# Two-beam image inside a resist film: what responds to what?

An ArF immersion exposure prints a grating of half-pitch $w$ = 45 nm with two s-polarised beams. One thing at a time is then changed:

1. the coating under the resist is left out;
2. the resist is made thicker by half a standing-wave period;
3. the immersion fluid gets a higher index;
4. the source point moves off the symmetric position.

**Question.** For each change, what is the sign and the size of the effect on the image inside the resist? Predict from the transfer function first, then calculate.

## Baseline model

The vacuum wavelength is $\lambda$ = 193 nm and $k_0=2\pi/\lambda$. All layers are flat, homogeneous, isotropic and non-magnetic, and their optical constants do not change during exposure. The indices below are assumed, so the numerical results belong to this model.

| Layer | Assumed index | Thickness |
|---|---|---|
| fluid, $n_1$ | 1.44 | half-space |
| resist, $n_2$ | 1.70 + 0.02i | $D$ = 100 nm |
| bottom coating, $n_b$ | 1.70 + 0.40i | $h$ = 40 nm |
| absorbing substrate, $n_s$ | 0.90 + 2.80i | half-space |

Conventions: fields vary as $e^{-i\omega t}$, so absorption means a positive imaginary part of the index. Depth $z$ starts at the top of the resist and increases downwards. The grating lines and the electric field both point along $y$. Incident amplitudes are electric-field amplitudes in the fluid, taken at $z=0$.

The two beams have equal amplitudes and lateral wavenumbers $\pm K$. Their intensity pattern repeats after $\pi/K$, which must equal $2w$. Hence

$$K=\frac{\pi}{2w},\qquad \beta=\frac{K}{k_0}=\frac{\lambda}{4w}.$$

Here $\beta$ = 1.07. This exceeds 1 but stays below the fluid index: the beams propagate in the fluid and would be evanescent in a gap of index 1.

Every flat layer preserves the lateral wavenumber. The vertical wavenumber in layer $j$ is therefore

$$q_j=k_0s_j,\qquad s_j=\sqrt{n_j^2-\beta^2},$$

with the root whose real and imaginary parts are non-negative. We call $s_j$ the vertical index, and write $q=q_2=q'+iq''$ for the resist.

## The transfer function

For one incident beam of unit amplitude, the resist holds a downward and an upward wave:

$$E_y=\left(Ae^{iqz}+Be^{-iqz}\right)e^{ik_xx}.$$

At both interfaces $E_y$ and $\partial E_y/\partial z$ are continuous. With a reflected amplitude $r$ in the fluid, the top interface gives

$$1+r=A+B,\qquad q_1(1-r)=q(A-B).$$

Eliminating $r$ gives $A=t_{12}-r_{12}B$, where

$$t_{12}=\frac{2q_1}{q_1+q_2},\qquad r_{ij}=\frac{q_i-q_j}{q_i+q_j}.$$

At the bottom, the upward wave is the reflected downward wave: $Be^{-iqD}=r_{23}Ae^{iqD}$. Here $r_{23}$ is the reflection coefficient of everything below the resist. Inserting $B$ into the first relation yields the result:

$$\boxed{F(z)=t_{12}\,\frac{e^{iqz}+r_{23}e^{iq(2D-z)}}{1+r_{12}r_{23}e^{2iqD}}}$$

For one coating on a substrate, the same boundary conditions give

$$r_{23}=\frac{r_{2b}+r_{bs}e^{2iq_bh}}{1+r_{2b}r_{bs}e^{2iq_bh}}.$$

**From beams to image.** The fields of beams from one coherent source point are added first and squared afterwards. $F$ depends on $k_x$ through $k_x^2$, so the symmetric beams share one factor:

$$I(x,z)=|F(z)|^2\left|e^{iKx}+e^{-iKx}\right|^2=4|F(z)|^2\cos^2Kx.$$

The stack sets how much light arrives at each depth. The lateral contrast is 1 at every depth where $F\neq0$.

For the baseline, $|r_{23}|$ = 0.0273. The two terms in its numerator nearly cancel: their moduli are 0.175 and 0.166. At the bottom of the resist $|F(D)|^2$ = 0.626.

## Change 1: leave out the bottom coating

**Reasoning.** The two beams remain symmetric, so the lateral contrast cannot change. The balance between the downward and upward waves does change. Write $r_{23}=\rho e^{i\varphi}$ and square the numerator of $F$:

$$|F|^2\propto e^{-2q''z}+\rho^2e^{-2q''(2D-z)}+2\rho e^{-2q''D}\cos\left[2q'(D-z)+\varphi\right].$$

The cosine is a standing wave in depth, with period $\pi/q'=\lambda/(2\operatorname{Re}s_2)$ = 73.1 nm. Relative to the other two terms, its amplitude at the resist bottom is

$$V=\frac{2\rho}{1+\rho^2},$$

which increases with $\rho$ for $\rho<1$. Without the coating, $r_{23}$ becomes $r_{2s}$. The substrate has $s_s$ = 0.845 + 2.98i, whose imaginary part is larger than its real part. A purely imaginary $s_s$ next to a real $s_2$ would give $\rho=1$. We therefore expect a strong increase of the depth modulation.

**Calculation.** The reflection modulus rises from 0.0273 to 0.808. The relative modulation $V$ rises from 0.0545 to 0.978.

What does this mean for two actual planes in the uncoated film? The cosine is $+1$ at a height $h_+$ = 27.5 nm above the bottom and $-1$ at $h_-$ = 64.0 nm. Including absorption, their intensity ratio is

$$\frac{|F_+|^2}{|F_-|^2}=e^{-2q''(h_--h_+)}\left(\frac{1+\rho e^{-2q''h_+}}{1-\rho e^{-2q''h_-}}\right)^2,$$

which equals 39.2. The lateral contrast in both planes is still 1. A contrast figure taken at a single depth therefore misses this change completely.

Without the coating, the intensity swings strongly with depth, while with the coating it varies only slightly. The curves show $|F(z)|^2$ for unit incident amplitude, with the resist thickness held at $D$ = 100 nm and the fluid index at 1.44.

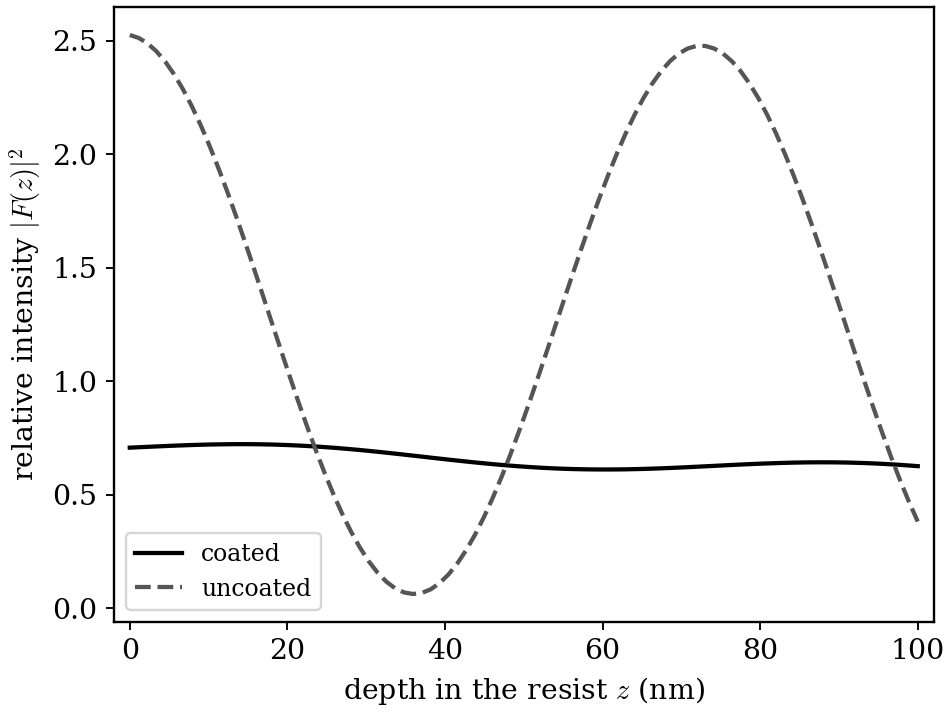

## Change 2: thicken the resist by half a standing-wave period

**Reasoning.** Restore the coating and increase $D$ by

$$\Delta D=\frac{\pi}{2q'}=\frac{\lambda}{4\operatorname{Re}s_2},$$

here 36.6 nm. We follow the intensity at the bottom of the resist, which itself moves down. Two effects compete:

- The longer path absorbs more, by the factor $a=e^{-2q''\Delta D}=e^{-\pi q''/q'}$.
- The round trip gains a phase $\pi$, so the interference term in the denominator changes sign.

Define $g=r_{12}r_{23}e^{2iqD}$ for the original thickness. Then $g$ becomes $-ag$, and the bottom intensity is multiplied by

$$Q=a\,\frac{|1+g|^2}{|1-ag|^2}.$$

The sign can be settled without knowing the phase of $g$. Since $a<1$ and $|g|<1$,

$$Q\le a\left(\frac{1+|g|}{1-|g|}\right)^2.$$

With $a$ = 0.940 and $|g|$ = 0.00363, this bound is 0.954. It is below 1, so absorption wins: the bottom gets darker, whatever the phase of the reflection.

**Calculation.** The full formula gives $Q$ = 0.942, a drop of 5.78 %.

**Follow-up without the coating.** Now $|g|$ = 0.108, and the bound no longer fixes the sign. The phase is needed. The real part of $g$ is −0.108, and the modulus of the denominator goes from 0.892 to 1.10. Interference and absorption now act in the same direction, and the same thickening lowers the bottom intensity by 38.2 %. For this starting thickness, the coating reduces the drop in bottom intensity from 38.2 % to 5.78 %.

## Change 3: raise the fluid index

**Reasoning.** The coating is present and $D$ has its original value. The fluid index goes from 1.44 to an assumed 1.60. A tempting answer is that the wave travels more steeply in the resist. It does not: the grating fixes $K$, so $q$, $r_{23}$ and the standing-wave period stay as they were. The fluid enters through $t_{12}$ and $r_{12}$ alone.

With $G=r_{23}e^{2iqD}$, these combine to

$$\frac{t_{12}}{1+r_{12}G}=\frac{2s_1}{(1+G)(s_1+Y)},\qquad Y=s_2\frac{1-G}{1+G}.$$

The factor does not contain $z$. All depths therefore brighten or darken by the same ratio.

The size depends on what is held fixed:

- **Fixed incident field amplitude.** The intensity scales as $s_1^2/|s_1+Y|^2$. Its derivative with respect to $s_1$ has the sign of $s_1\,\mathrm{Re}\,Y+|Y|^2$. With $\mathrm{Re}\,Y$ = 1.32, it is positive.
- **Fixed incident power per wafer area.** The vertical power flow of a beam in the fluid is proportional to $s_1$ times its squared amplitude. The intensity then scales as $s_1/|s_1+Y|^2$, whose derivative has the sign of $|Y|^2-s_1^2$. The intensity rises until $s_1=|Y|$.

The vertical fluid index goes from 0.961 to 1.19, while $|Y|$ = 1.32. Both values lie below the optimum, so the intensity rises under either condition. The gain at fixed power must be the smaller one, because it lacks a factor equal to the ratio of the new to the old $s_1$.

**Calculation.** The intensity at every depth increases by 26.4 % at fixed amplitude and by 2.28 % at fixed power. Lateral contrast and pitch do not change.

## Change 4: move the source point

**Reasoning.** Return to the original fluid. Moving the source point adds the same lateral wavenumber $\delta=k_0\tau$ to both beams; we take $\tau$ = 0.05. The beams now have $k_x=K+\delta$ and $k_x=-K+\delta$. Their difference does not depend on $\delta$, so the pitch is unchanged. Their transfer factors $F_+$ and $F_-$ now differ:

$$I=|F_+|^2+|F_-|^2+2|F_+F_-|\cos(2Kx+\psi),\qquad \psi=\arg(F_+F_-^*).$$

The incident fringes have a maximum at $x=0$, $z=0$. Inside the resist, that maximum sits at $x_c=-\psi w/\pi$.

First ignore the upward wave. The phase difference then changes with depth as $(q'_+-q'_-)z$. From $q_+^2-q_-^2=-4\delta K$ we get

$$q_+-q_-=-\frac{4\delta K}{q_++q_-},\qquad \frac{dx_c}{dz}=\mathrm{Re}\,\frac{2\delta}{q_++q_-}.$$

The slope is positive for $\delta>0$: the bright lines lean in the direction in which the beams were tilted. Over the film thickness this predicts a displacement of 3.79 nm.

What about contrast? Reversing $\delta$ exchanges $F_+$ and $F_-$. The displacement therefore changes sign, while the contrast

$$C=\frac{2|F_+F_-|}{|F_+|^2+|F_-|^2}$$

does not. For small $\delta$, the displacement starts at first order and the contrast loss at second order.

**Calculation.** With the upward wave included, the lines shift by 4.82 nm between the top and the bottom of the resist. The difference from the estimate comes from the upward wave, since $t_{12}$ and the denominator of $F$ do not depend on depth. The contrast loss at the bottom is 0.0104 %.

**Two source points.** Now add a second, equally bright and mutually incoherent source point at $-\delta$. Its image leans the other way. Here the *intensities* are added, because there is no fixed phase between the two points. The identity

$$\cos(2Kx+\psi)+\cos(2Kx-\psi)=2\cos\psi\cos2Kx$$

shows that the displacement cancels and the contrast becomes $C\cos\psi$. At the resist bottom the loss is now 4.48 %. The lean of each separate image has turned into blur.

## Answers at a glance

| Change | Quantity | Before | After |
|---|---|---|---|
| Coating left out | depth modulation $V$ at bottom | 0.0545 | 0.978 |
| Resist thicker by 36.6 nm | relative bottom intensity | 1 | 0.942 |
| Higher fluid index, fixed power | relative intensity at every depth | 1 | 1.02 |
| One source point moved | line shift, top to bottom, in nm | 0 | 4.82 |
| Incoherent pair of source points | lateral contrast at bottom | 1 | 0.955 |

To predict a further change, ask in this order:

1. Does it alter $k_x$? If not, a change outside the resist leaves $q$ alone.
2. Do the two beams still share one $F$? If so, the lateral contrast stays at 1.
3. Does it alter $r_{23}$, $D$ or the top interface? That tells you which part of $F$ responds.
4. Do the contributions come from one source point? Add fields within a source point and intensities between mutually incoherent ones.